Dear colleague,

When edge attachment limits growth, the density of graphene islands follows from the deposition flux $F$ and the attachment rate $k$. With $f=F/k$ and a critical size $i\ge 2$, the leading law for $f\to0$ at fixed coverage is

$$N\propto f^{(2i+1)/(i+5)} .$$

For $i=1$ it is $N\propto[f\ln(1/f)]^{1/2}$. The derivation runs from adatom balance to a scaled problem free of $f$.

## Premises and conventions

Densities are counted per adsorption site, and one carbon atom in an island covers one site. $F$ is in atoms per site per second, $t$ is the time, and $\theta=Ft$ is the deposited coverage.

1. Deposited atoms join the adatoms, of density $n$. None desorb. The coverage is low enough to neglect deposition onto islands and contact between them.
2. Diffusion keeps $n$ uniform between the islands. Each edge site of an island gains atoms at rate $kn$.
3. Islands are compact: one with $s$ atoms has $b\sqrt s$ edge sites, with $b$ constant. Islands larger than $i$ atoms do not lose atoms.
4. Critical clusters are in equilibrium with the adatoms, so their density is $Kn^i$ (Walton's relation). Each has $p$ edge sites, which also capture at rate $kn$. The temperature is fixed, so $\kappa=pK$ is constant. Atoms held in subcritical clusters are left out of the balance.

## Growth and nucleation

An island grows as $ds/dt=kbn\sqrt s$. With $\rho=\sqrt s$ this becomes

$$\frac{d\rho}{dt}=\frac{kb}{2}\,n ,$$

the same for every island. Let $N$ be the island density, $R=\sum\rho$ and $S=\sum\rho^2$, with the sums taken per site. Then $S$ is the coverage held in islands. A new island starts with $i+1$ atoms. Dividing all rates by $F$ gives

$$\frac{dN}{d\theta}=\frac{\kappa}{f}n^{i+1},\qquad
\frac{dR}{d\theta}=\frac{b}{2f}nN+\sqrt{i+1}\,\frac{dN}{d\theta},$$

$$\frac{dS}{d\theta}=\frac{b}{f}nR+(i+1)\frac{dN}{d\theta},\qquad n+S=\theta .$$

All four quantities $n,N,R,S$ start at zero.

## Removing the flux

Write $\theta=A\tau$, $n=A\nu$, $S=A\sigma$, $N=BM$ and $R=Cr$, with

$$A=\left(\frac{2f^3}{b^2\kappa}\right)^{1/(i+5)},\qquad B=\frac{\kappa A^{i+2}}{f},\qquad C=\frac{bA^2B}{2f}.$$

These choices make the coefficients of $\nu^{i+1}$ in $M'$ and of $\nu M$ in $r'$ equal to one. The coefficient of $\nu r$ in $\sigma'$ is

$$\frac{bAC}{f}=\frac{b^2\kappa A^{i+5}}{2f^3}=1 .$$

They also give $C^2=AB/2$, hence $B/C=\sqrt{2B/A}$. With $\delta=B/A$ and primes for $d/d\tau$,

$$M'=\nu^{i+1},\qquad r'=\nu M+\sqrt{2(i+1)\delta}\;\nu^{i+1},$$

$$\nu'=1-\nu r-(i+1)\delta\,\nu^{i+1}.$$

Since $A\propto f^{3/(i+5)}$, the scale $B$ varies as $f$ to the power

$$\frac{3(i+2)}{i+5}-1=\frac{2i+1}{i+5}.$$

Therefore $\delta\propto f^{(2i-2)/(i+5)}$. For $i\ge2$ it vanishes as $f\to0$, and the scaled equations then contain no parameter except $i$.

## Why the density settles

At fixed $\theta$, $\tau=\theta/A$ tends to infinity as $f\to0$. What remains is to show that $M$ then has a finite limit. Take $i\ge2$ and small $\delta$.

**Adatoms stay bounded.** $M$ and $r$ never decrease, and both are positive at $\tau=1$. From then on $\nu'<0$ whenever $\nu>1/r(1)$. Hence $\nu\le c_0$ for a constant $c_0$, and $M$ grows at most linearly in $\tau$.

**The edge grows.** Let $m=M(1)$. From the equation for $r$,

$$(r^2)'\ge 2M\nu r\ge 2m\,\nu r\qquad(\tau\ge1).$$

Integrating the equation for $\nu$ gives $\int_0^\tau\nu r\,d\tau=\tau-\nu-(i+1)\delta M$. For small $\delta$ and late $\tau$, the part of this integral after $\tau=1$ exceeds $\tau/2$. Thus $r\ge a\sqrt\tau$ with $a=\sqrt m$, from some $\tau_1$ onward.

**Adatoms become scarce.** Compare $\nu$ with $y=c\,\tau^{-1/2}$, where $c$ is the larger of $2/a$ and $c_0\sqrt{\tau_1}$. At $\tau_1$, $\nu\le y$. Later $yr\ge ac\ge2$, so $1-yr\le-1$. With $\tau_1$ chosen large enough,

$$y'=-\frac c2\,\tau^{-3/2}\ge-1\ge1-yr .$$

Since $\nu'\le1-\nu r$, $\nu$ cannot cross above $y$.

**Nucleation stops.** The islands added after a late $T$ contribute at most

$$\int_T^\infty c^{\,i+1}\tau^{-(i+1)/2}\,d\tau=\frac{2c^{\,i+1}}{i-1}\,T^{-(i-1)/2},$$

which tends to zero as $T$ grows. The constants can be chosen independently of $\delta$ for small $\delta$, so the limits $f\to0$ and $\tau\to\infty$ can be taken together. $M$ tends to a positive number $M_i$ that depends on $i$ alone.

## The result

Inserting $A$ into $N=M_iB$ gives, for $i\ge2$,

$$\boxed{N=M_i\,\kappa^{3/(i+5)}\left(\frac{2}{b^2}\right)^{(i+2)/(i+5)}\left(\frac Fk\right)^{(2i+1)/(i+5)}}$$

to leading order as $F/k\to0$. The coverage $\theta$ has dropped out.

**The case $i=1$.** Now $\delta$ does not depend on $f$. At late times $r$ grows and $\nu$ falls, so the terms in $\delta$ drop out relative to those kept, and $\nu r\to1$. With $q=r^2$, the leading equations are $q'=2M$ and $M'=1/q$. Hence

$$\frac{d(M^2)}{d\tau}=\frac{q'}{q},\qquad M^2=\ln q+\text{constant}.$$

Because $q'=2M$ and $M$ grows as the root of a logarithm, $\ln q/\ln\tau\to1$. With $A$ and $B$ both proportional to $f^{1/2}$ and $\tau=\theta/A$, this gives $N\propto[f\ln(1/f)]^{1/2}$.

## Two other exponents

**The steady-state shortcut.** For $i\ge2$ the late stage has $\nu r\to1$ and $r^2\to2M_i\tau$. In the original variables,

$$n=\frac{f}{b\sqrt{N\theta}},\qquad \frac{dN}{d\theta}=\frac{\kappa f^i}{b^{i+1}}(N\theta)^{-(i+1)/2}.$$

Setting $dN/d\theta$ equal to $N/\theta$ at fixed $\theta$ would give $N\propto f^{2i/(i+3)}$. But nucleation has then already died out, so that equality does not hold. The shortcut's exponent is too large by

$$\frac{2i}{i+3}-\frac{2i+1}{i+5}=\frac{3(i-1)}{(i+3)(i+5)} .$$

The density is set earlier, at coverages of order $A$.

**Diffusion-limited capture.** Let $D$ be the adatom hopping rate, and take a constant capture factor, set to one. The steady balance is $F=DnN$, and the nucleation rate is $D\kappa n^{i+1}$. Then

$$\frac{dN}{d\theta}=\kappa\left(\frac FD\right)^iN^{-(i+1)},\qquad N^{i+2}=(i+2)\,\kappa\left(\frac FD\right)^i\theta .$$

This gives $N\propto(F/D)^{i/(i+2)}$ at fixed coverage.

## Illustration: graphene on oxygen-free copper foil

Consider a model of carbon deposited on oxygen-free copper foil, with an assumed critical size $i=2$. Suppose that a first run at $F_1=$ 0.001 s$^{-1}$ gives a made-up count of 100 islands per µm² at $\theta=$ 0.1. A second run at the same temperature and coverage uses $F_2=$ 0.0001 s$^{-1}$.

The exponent is $5/7$, and the common prefactor cancels:

$$N_2=N_1\left(\frac{F_2}{F_1}\right)^{5/7}.$$

The model predicts 19.3 islands per µm² in the second run. The mean spacing, defined as the inverse square root of the island density per area, rises from 100 nm to 228 nm.

To test that both counts belong to the late stage, assume $k=$ 10⁵ s$^{-1}$, $b=$ 4 and 40 adsorption sites per nm². The late-stage formula $n=f/(b\sqrt{N\theta})$, with $N$ converted to islands per site, gives adatom fractions $n/\theta$ of 5.0 × 10⁻⁵ and 1.1 × 10⁻⁵ in the two runs. Both lie below one thousandth, consistent with nearly all the deposited carbon being in islands.

For these model runs, diffusion-limited capture with $i=2$ would give the exponent $1/2$ and 31.6 islands per µm² in the second run. At fixed temperature and coverage, the slope of $\ln N$ against $\ln F$ therefore distinguishes the two models: $5/7$ for edge attachment and $1/2$ for diffusion.

Edge attachment makes the island density fall more steeply with decreasing flux than diffusion-limited capture does. The plot shows both predictions for $N_2$ against $F_2$ at $i=2$, with the temperature and the coverage $\theta=$ 0.1 held fixed. The lines start together at the made-up first run, 100 islands per µm² at 0.001 s$^{-1}$, and separate as $F_2$ is lowered.

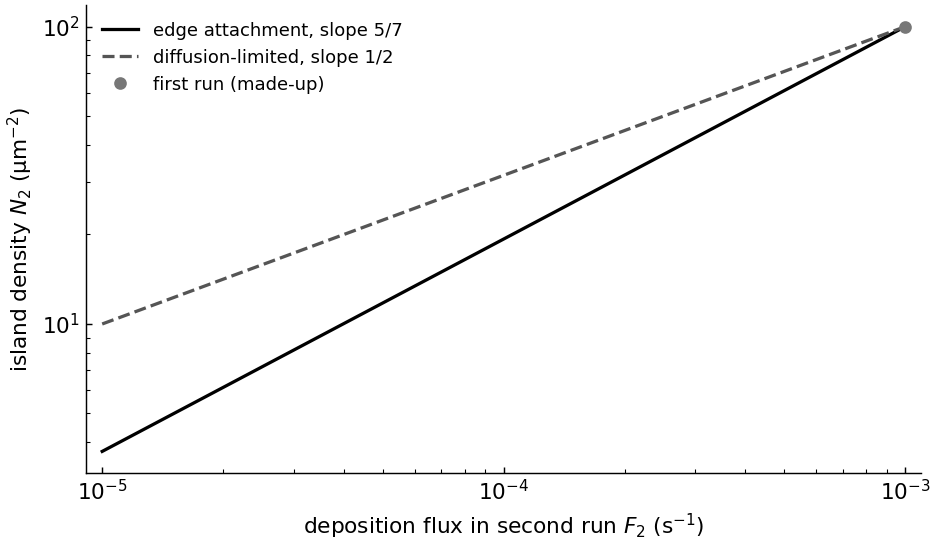

